\section{Detective quantum efficiency of a sampled square pixel}

The detective quantum efficiency (DQE) of a detector at a spatial frequency $f$ is the squared signal-to-noise ratio with which its output reveals a sinusoidal pattern of that frequency, divided by the squared signal-to-noise ratio that the incident photons carry. We construct both for an array of $M\times M$ square pixels of pitch $p$ and total area $A=(Mp)^2$, with $M$ even and at least 4. Pixel $(j,k)$, where $j,k=0,\dots,M-1$, is centred at $(x_j,y_k)=(jp,kp)$ and collects over its whole square of side $p$ (full fill). Its output $n_{jk}$ is measured in electrons. The premises are the following.

\begin{enumerate}
\item The photons of one exposure form a Poisson point process in the plane of the array. Its mean density, the fluence $q$, is a number of photons per unit area.
\item Each photon, independently of the others, yields one electron with probability $\eta$ and none otherwise. The electron is counted in the pixel that the photon struck. No other charge is collected, and there is no saturation.
\item The readout adds to each pixel a random number of zero mean and standard deviation $s$ electrons, independent of the signal and of the other pixels.
\end{enumerate}

Frequencies are counted in cycles per unit length, the Nyquist frequency is $f_{\mathrm{Ny}}=1/(2p)$, and $\operatorname{sinc}u=(\sin u)/u$. The test pattern varies along the pixel axis $x$:
\begin{equation}
q(x)=q_0\,[1+m\cos\theta(x)],\qquad \theta(x)=2\pi f x+\varphi,\qquad 0\le m\le 1 .
\label{eq:pattern}
\end{equation}
Its modulation $m$ is that at the plane of the array. We write $\theta_j=\theta(x_j)$ and
\begin{equation}
N=\eta\,q_0\,p^2 .
\label{eq:N}
\end{equation}

\subsection*{Problem 1. The counts in a pixel}

A pixel receives $Q$ photons on average. Find the distribution of its electron number. Then find the mean and the covariance of the outputs under uniform illumination, $m=0$.

\paragraph{Solution.}
Let $\nu$ be the electron number and $G(z)=\langle z^{\nu}\rangle$ its generating function. One photon contributes the factor $1-\eta+\eta z$, and $r$ independent photons contribute the $r$th power of that factor. Averaging over the Poisson distribution of $r$ gives
\begin{equation}
G(z)=\sum_{r=0}^{\infty}e^{-Q}\frac{Q^r}{r!}\,(1-\eta+\eta z)^r=\exp[\eta Q(z-1)] .
\label{eq:generating}
\end{equation}
This is the generating function of a Poisson distribution, so the mean and the variance of $\nu$ both equal $\eta Q$. The argument holds for a region of any shape.

Under uniform illumination $Q=q_0p^2$, and the quantity $N$ of Eq.~\eqref{eq:N} is the mean number of signal electrons per pixel. The counts of a Poisson process in disjoint regions are independent, and the pixels do not overlap. The independent read noise leaves the mean unchanged and adds $s^2$ to the variance of each pixel. With $\delta n_{jk}=n_{jk}-\langle n_{jk}\rangle$,
\begin{equation}
\langle n_{jk}\rangle=N,\qquad
\langle\delta n_{jk}\,\delta n_{j'k'}\rangle=(N+s^2)\,\delta_{jj'}\delta_{kk'} .
\label{eq:covariance}
\end{equation}

\subsection*{Problem 2. Transfer of the signal}

Find the mean output for the pattern \eqref{eq:pattern}, and the factor by which the pixel reduces the modulation. Which frequencies give the same sequence of phases at the pixel centres?

\paragraph{Solution.}
By Problem 1 the mean output is $\eta$ times the integral of the fluence over the pixel. The integral over $y$ gives a factor $p$. In the integral over $x$ the cosine contributes
\begin{equation}
\int_{x_j-p/2}^{x_j+p/2}\cos\theta(x)\,dx
=\frac{\sin(\theta_j+\pi fp)-\sin(\theta_j-\pi fp)}{2\pi f}
=p\,\frac{\sin\pi fp}{\pi fp}\,\cos\theta_j .
\end{equation}
Hence
\begin{equation}
\langle n_{jk}\rangle=N\,[1+m\,S(f)\cos\theta_j],\qquad S(f)=\operatorname{sinc}(\pi fp).
\label{eq:signal}
\end{equation}
The outputs are samples of a sinusoid whose modulation has been multiplied by $S(f)$, and $|S(f)|$ is the modulation transfer function of the pixel aperture. The derivative of $\operatorname{sinc}u$ is $(u\cos u-\sin u)/u^2$, which is negative for $0<u\le\pi/2$. Thus $S$ falls monotonically from 1 at $f=0$ to $2/\pi$ at $f_{\mathrm{Ny}}$.

Replacing $f$ by $f+\mu/p$, with $\mu$ an integer, changes $\theta_j$ by $2\pi\mu j$. These frequencies give the same phases modulo $2\pi$ and are called aliases of one another.

\subsection*{Problem 3. The noise power spectrum}

For this problem take the array to be unbounded and uniformly illuminated. Let $C_{ab}$ be the covariance of two outputs separated by $a$ pixels along $x$ and $b$ pixels along $y$, and define the two-sided noise power spectrum by
\begin{equation}
W(f_x,f_y)=p^2\sum_{a,b}C_{ab}\,e^{-2\pi i(f_xa+f_yb)p}.
\label{eq:npsdef}
\end{equation}
(a) Find $W$. (b) Find the spectrum $W_{\mathrm c}$ of the electron count in a square window of side $p$ that slides continuously over the plane, without read noise. (c) Show that sampling the window at the pixel centres turns $W_{\mathrm c}$ into the shot-noise part of $W$.

\paragraph{Solution.}
(a) By Eq.~\eqref{eq:covariance} every term except $a=b=0$ vanishes, and the spectrum is white:
\begin{equation}
W=p^2\,(N+s^2).
\label{eq:nps}
\end{equation}

(b) Take two windows displaced by $(\xi,\zeta)$. Each count is the sum of the count in the overlap and the count in the rest of that window, and the three regions are disjoint. The covariance is therefore the variance of the count in the overlap, which is $\eta q_0$ times its area. This equals $N\Lambda(\xi/p)\Lambda(\zeta/p)$, where $\Lambda(t)=\max(0,1-|t|)$. The Fourier transform of one factor is
\begin{equation}
\int_{-\infty}^{\infty}\Lambda(\xi/p)\,e^{-2\pi if\xi}\,d\xi
=2p\int_0^1(1-t)\cos(2\pi fpt)\,dt=p\,S^2(f).
\label{eq:triangle}
\end{equation}
The spectrum, defined as the two-dimensional Fourier transform of the covariance, is then
\begin{equation}
W_{\mathrm c}(f_x,f_y)=Np^2\,S^2(f_x)\,S^2(f_y).
\label{eq:npsc}
\end{equation}

(c) The function $\Lambda$ is continuous and has bounded support, and its transform is bounded by a multiple of $1/f^2$, so the Poisson summation formula applies. Since $\Lambda$ vanishes at every nonzero integer,
\begin{equation}
\sum_{\mu=-\infty}^{\infty}S^2\!\left(f+\frac{\mu}{p}\right)
=\sum_{a=-\infty}^{\infty}\Lambda(a)\,e^{-2\pi ifap}=1 .
\label{eq:aliassum}
\end{equation}
The same formula, applied along both axes, expresses the spectrum \eqref{eq:npsdef} of the samples as the sum of $W_{\mathrm c}$ over all aliases. By Eq.~\eqref{eq:aliassum} that sum is $Np^2$, the shot-noise part of Eq.~\eqref{eq:nps}.

On the axis $f_y=0$ the aliases in $y$ contribute nothing, because $S(\mu/p)=0$ for $\mu\ne0$. Of the sampled shot noise at $(f,0)$, the fraction $S^2(f)$ therefore comes from the frequency $f$ itself, and the fraction $1-S^2(f)$ is folded in from its aliases along $x$.

\subsection*{Problem 4. The signal-to-noise ratio of the photons}

Let $f$ and $\varphi$ be known, and let the array hold a whole number of periods:
\begin{equation}
f=\frac{l}{Mp},\qquad l=1,2,\dots,\frac{M}{2}.
\label{eq:allowed}
\end{equation}
For a statistic $T$ that is linear in the data, define
\begin{equation}
\mathrm{SNR}^2=\frac{\bigl(\langle T\rangle_m-\langle T\rangle_0\bigr)^2}{\operatorname{Var}_0T},
\label{eq:snr}
\end{equation}
where the subscript gives the modulation; by this convention the noise is that of the uniform field. An ideal detector records the position $(x_i,y_i)$ of every photon and forms $T=\sum_i w(x_i,y_i)$ with a real, square-integrable weight $w$. Find the largest $\mathrm{SNR}^2$ that a choice of $w$ can give.

\paragraph{Solution.}
Campbell's theorem for a Poisson process gives $\langle T\rangle=\int qw\,dA$ and $\operatorname{Var}T=\int qw^2\,dA$, the integrals running over the array. Inserting the pattern \eqref{eq:pattern} and using the Cauchy--Schwarz inequality, we find
\begin{equation}
\mathrm{SNR}^2=q_0m^2\,\frac{\left(\int w\cos\theta\,dA\right)^2}{\int w^2\,dA}
\le q_0m^2\int\cos^2\theta\,dA ,
\end{equation}
with equality for $w\propto\cos\theta$. Over a whole number of periods the mean of $\cos^2\theta$ is $1/2$ for any $\varphi$. The best value is therefore
\begin{equation}
\mathrm{SNR}_{\mathrm{in}}^2=\tfrac12\,m^2q_0A .
\label{eq:snrin}
\end{equation}
It is independent of the frequency and of the phase, and proportional to the mean total number $q_0A$ of incident photons.

\subsection*{Problem 5. The DQE below the Nyquist frequency}

Find the largest $\mathrm{SNR}^2$ of a statistic $T=\sum_{j,k}w_{jk}n_{jk}$ formed from the pixel outputs, and from it $\mathrm{DQE}=\mathrm{SNR}_{\mathrm{out}}^2/\mathrm{SNR}_{\mathrm{in}}^2$ for $l<M/2$. Express the result through the noise power spectrum and identify the origin of its frequency dependence.

\paragraph{Solution.}
Equation~\eqref{eq:signal} gives the shift of the mean of $T$, and Eq.~\eqref{eq:covariance} gives its variance:
\begin{equation}
\langle T\rangle_m-\langle T\rangle_0=NmS\sum_{j,k}w_{jk}\cos\theta_j,\qquad
\operatorname{Var}_0T=(N+s^2)\sum_{j,k}w_{jk}^2 .
\end{equation}
By the Cauchy--Schwarz inequality the ratio \eqref{eq:snr} is largest for $w_{jk}\propto\cos\theta_j$. The sum over $k$ then supplies a factor $M$, so that
\begin{equation}
\mathrm{SNR}_{\mathrm{out}}^2=\frac{N^2m^2S^2(f)}{N+s^2}\;M\sum_{j=0}^{M-1}\cos^2\theta_j .
\label{eq:snrout}
\end{equation}
With $\theta_j=2\pi lj/M+\varphi$ the remaining sum is
\begin{equation}
\sum_{j=0}^{M-1}\cos^2\theta_j=\frac M2+\frac12\operatorname{Re}\Bigl[e^{2i\varphi}\sum_{j=0}^{M-1}e^{4\pi ilj/M}\Bigr].
\label{eq:cossum}
\end{equation}
For $1\le l<M/2$ the ratio of the geometric series is an $M$th root of unity different from 1. The series vanishes and the sum is $M/2$. Dividing Eq.~\eqref{eq:snrout} by Eq.~\eqref{eq:snrin} and using $A=M^2p^2$ gives
\begin{equation}
\mathrm{DQE}(f)=\frac{N^2S^2(f)}{q_0\,p^2(N+s^2)}=\frac{N^2S^2(f)}{q_0\,W}.
\label{eq:dqew}
\end{equation}
Finally $N/(q_0p^2)=\eta$, and therefore
\begin{equation}
\boxed{\;\mathrm{DQE}(f)=\eta\left[\frac{\sin\pi fp}{\pi fp}\right]^2\frac{1}{1+s^2/N}\;}
\label{eq:dqe}
\end{equation}
The three factors are the quantum efficiency, the aperture factor and the read-noise factor. The result holds under premises 1--3 for full-fill square pixels and a pattern along a pixel axis with $0<f<f_{\mathrm{Ny}}$ and a whole number of periods across the array, Eq.~\eqref{eq:allowed}. It does not contain $M$, and the frequencies \eqref{eq:allowed} become dense in this interval as $M$ grows. At $f=0$ we assign it its limit, $\eta/(1+s^2/N)$.

Consider the case without read noise, $s=0$. If $W$ in Eq.~\eqref{eq:dqew} is replaced by the unsampled spectrum $W_{\mathrm c}(f,0)$ of Eq.~\eqref{eq:npsc}, the factor $S^2$ cancels and the ratio is $\eta$ throughout the interval. The aperture by itself thus attenuates signal power and shot noise alike. For $s=0$ the fall of the DQE with frequency arises because sampling folds noise in from the aliases and restores the white spectrum, while the signal stays attenuated.

An invertible linear filter applied after the readout maps the set of linear statistics $T$ onto itself. It leaves the largest $\mathrm{SNR}^2$ unchanged, so sharpening the recorded image with such a filter does not change the DQE.

\subsection*{Problem 6. The Nyquist frequency}

Find the limit of Eq.~\eqref{eq:dqe} as $f\to f_{\mathrm{Ny}}$ and its value in the shot-noise limit $s^2/N\to0$. Then treat $l=M/2$ directly and relate the two results.

\paragraph{Solution.}
At $f_{\mathrm{Ny}}$ the argument $\pi fp$ equals $\pi/2$, so that $S^2=4/\pi^2=0.405$. The limit is
\begin{equation}
\mathrm{DQE}(f_{\mathrm{Ny}})=\frac{4}{\pi^2}\,\frac{\eta}{1+s^2/N}
\;\longrightarrow\;\frac{4\eta}{\pi^2}\qquad(s^2/N\to0).
\label{eq:nyquist}
\end{equation}

For $l=M/2$ every term of the geometric series in Eq.~\eqref{eq:cossum} equals 1, and the sum of the squared cosines is $\tfrac12M(1+\cos2\varphi)=M\cos^2\varphi$. The input ratio \eqref{eq:snrin} is unchanged. The quotient now depends on the phase:
\begin{equation}
\mathrm{DQE}_{\varphi}(f_{\mathrm{Ny}})=\frac{8\cos^2\varphi}{\pi^2}\,\frac{\eta}{1+s^2/N}.
\label{eq:phase}
\end{equation}
The two exponential components of the cosine, at $+f_{\mathrm{Ny}}$ and $-f_{\mathrm{Ny}}$, differ in frequency by $1/p$. They are aliases of one another and interfere in the samples. For $\varphi=0$ the crests and troughs lie on the pixel centres, and the quotient is twice the value \eqref{eq:nyquist}. For $\varphi=\pi/2$ they lie on the pixel boundaries, each pixel integrates equal positive and negative parts of the cosine, and the quotient is zero.

For a phase distributed uniformly, the mean of $\cos^2\varphi$ is $1/2$, and Eq.~\eqref{eq:phase} averages to Eq.~\eqref{eq:nyquist}. The value $4\eta/\pi^2$ is thus both the limit from below and the phase average at the Nyquist frequency, in the shot-noise limit. We use $\mathrm{DQE}(f_{\mathrm{Ny}})$ in this sense.

\subsection*{Problem 7. An InGaAs array}

An InGaAs array has a read noise of $s=30$ electrons and is exposed to a mean signal of $N=1000$ electrons per pixel. Model it by premises 1--3 with full-fill square pixels, an assumed quantum efficiency $\eta=0.8$ and an assumed pitch $p=20\,\mu\mathrm{m}$. The results are those of this model.

(a) Tabulate the DQE from zero to the Nyquist frequency and compare it with the shot-noise limit.

(b) For a patch with $M=32$ and a pattern at $f_{\mathrm{Ny}}/2$, find the modulation that gives $\mathrm{SNR}_{\mathrm{out}}=K$ with $K=5$. Compare it with that for the ideal detector.

(c) What signal, or alternatively what read noise, brings the DQE to the fraction $g=0.9$ of its shot-noise limit?

(d) A second array has the pitch $2p$ and the same $\eta$ and $s$, and it receives the same fluence. At which frequencies below its own Nyquist frequency has it the higher DQE?

\paragraph{Solution.}
(a) The Nyquist frequency is $25$ cycles per millimetre, and by Eq.~\eqref{eq:N} the fluence is $3.125$ photons per square micrometre. The shot noise is $\sqrt N=31.6$ electrons and the total noise is $\sqrt{N+s^2}=43.6$ electrons. Since $s^2/N=0.90$, the read-noise factor is
\begin{equation}
\frac{1}{1+s^2/N}=0.526.
\end{equation}
Equation~\eqref{eq:dqe} gives the following values. The column $\mathrm{DQE}/\eta$, read against $f/f_{\mathrm{Ny}}$, is independent of both assumed parameters, and the column $\eta S^2$ is the shot-noise limit.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f/f_{\mathrm{Ny}}$ & $f$ (cycles/mm) & $S^2$ & $\mathrm{DQE}/\eta$ & $\eta S^2$ & $\mathrm{DQE}$ \\
\hline
$0$ & $0$ & $1$ & $0.526$ & $0.800$ & $0.421$ \\
$1/4$ & $6.25$ & $0.950$ & $0.500$ & $0.760$ & $0.400$ \\
$1/2$ & $12.50$ & $0.811$ & $0.427$ & $0.648$ & $0.341$ \\
$3/4$ & $18.75$ & $0.615$ & $0.324$ & $0.492$ & $0.259$ \\
$1$ & $25.00$ & $0.405$ & $0.213$ & $0.324$ & $0.171$ \\
\hline
\end{tabular}
\end{center}

At the Nyquist frequency the DQE is $0.171$, against the shot-noise limit $4\eta/\pi^2=0.324$. There the aperture factor, $0.405$, is smaller than the read-noise factor and is the greater of these two losses.

At every signal level the DQE falls by the same factor, $4/\pi^2$, between zero frequency and $f_{\mathrm{Ny}}=25$ cycles per millimetre. The figure shows this for the given signal, $N=1000$ electrons, and for $N=250$ and $4000$ electrons, with $\eta=0.8$, $p=20\,\mu\mathrm{m}$ and $s=30$ electrons held fixed. A larger signal lifts the whole curve towards the shot-noise limit $\eta S^2$, which itself drops from $\eta$ to $4\eta/\pi^2$.

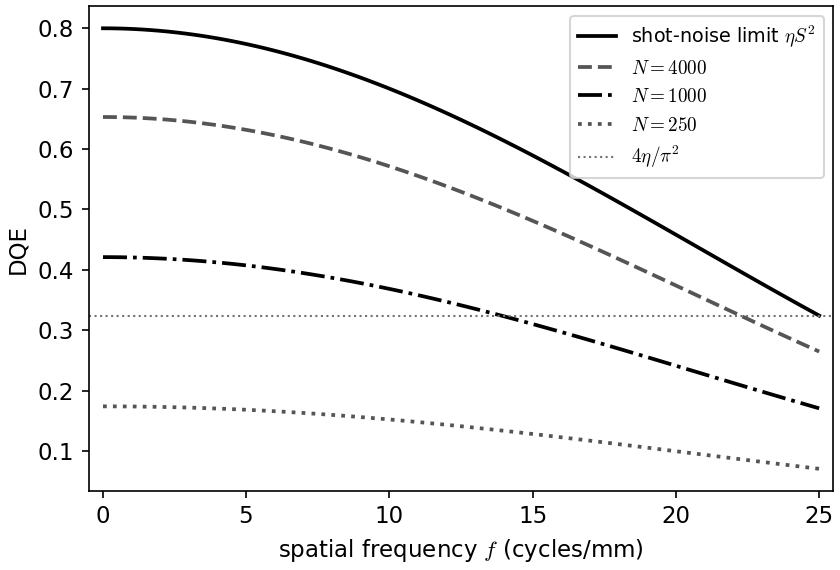

(b) The frequency $f_{\mathrm{Ny}}/2$ corresponds to $l=M/4$, for which Eq.~\eqref{eq:dqe} applies. From the definition of the DQE and Eq.~\eqref{eq:snrin}, $\mathrm{SNR}_{\mathrm{out}}^2=\tfrac12m^2q_0A\,\mathrm{DQE}$. Setting this equal to $K^2$ gives
\begin{equation}
m=K\sqrt{\frac{2}{q_0A\,\mathrm{DQE}(f)}}=1.07\,\% .
\end{equation}
The ideal detector has $\mathrm{DQE}=1$ and reaches the same ratio at $m=0.625\,\%$. The model array needs a modulation larger by the factor $\mathrm{DQE}^{-1/2}=1.71$.

(c) The condition $1/(1+s^2/N)=g$ contains no frequency and is equivalent to
\begin{equation}
\frac{N}{s^2}=\frac{g}{1-g}.
\end{equation}
At the given read noise it requires $N=8100$ electrons. At the given signal it requires $s=10.5$ electrons.

(d) The larger pixel collects $4N$ electrons on average, and its Nyquist frequency is $1/(4p)=12.5$ cycles per millimetre. Apply Eq.~\eqref{eq:dqe} to both arrays and use $\operatorname{sinc}2u=\operatorname{sinc}u\,\cos u$:
\begin{equation}
\frac{\mathrm{DQE}_{2p}(f)}{\mathrm{DQE}_{p}(f)}=\frac{1+s^2/N}{1+s^2/(4N)}\,\cos^2(\pi fp),\qquad 0<f<\frac{1}{4p}.
\end{equation}
This ratio starts from $1.55$ at zero frequency and decreases monotonically over the interval. It passes through 1 at
\begin{equation}
f_{\mathrm c}=\frac{1}{\pi p}\arccos\sqrt{\frac{1+s^2/(4N)}{1+s^2/N}}=10.2\ \text{cycles/mm},
\end{equation}
which lies below $1/(4p)$. For $f<f_{\mathrm c}$ the better read-noise factor of the larger pixel outweighs its poorer aperture factor, and the array of pitch $2p$ has the higher DQE. Between $f_{\mathrm c}$ and $1/(4p)$ the array of pitch $p$ has the higher DQE.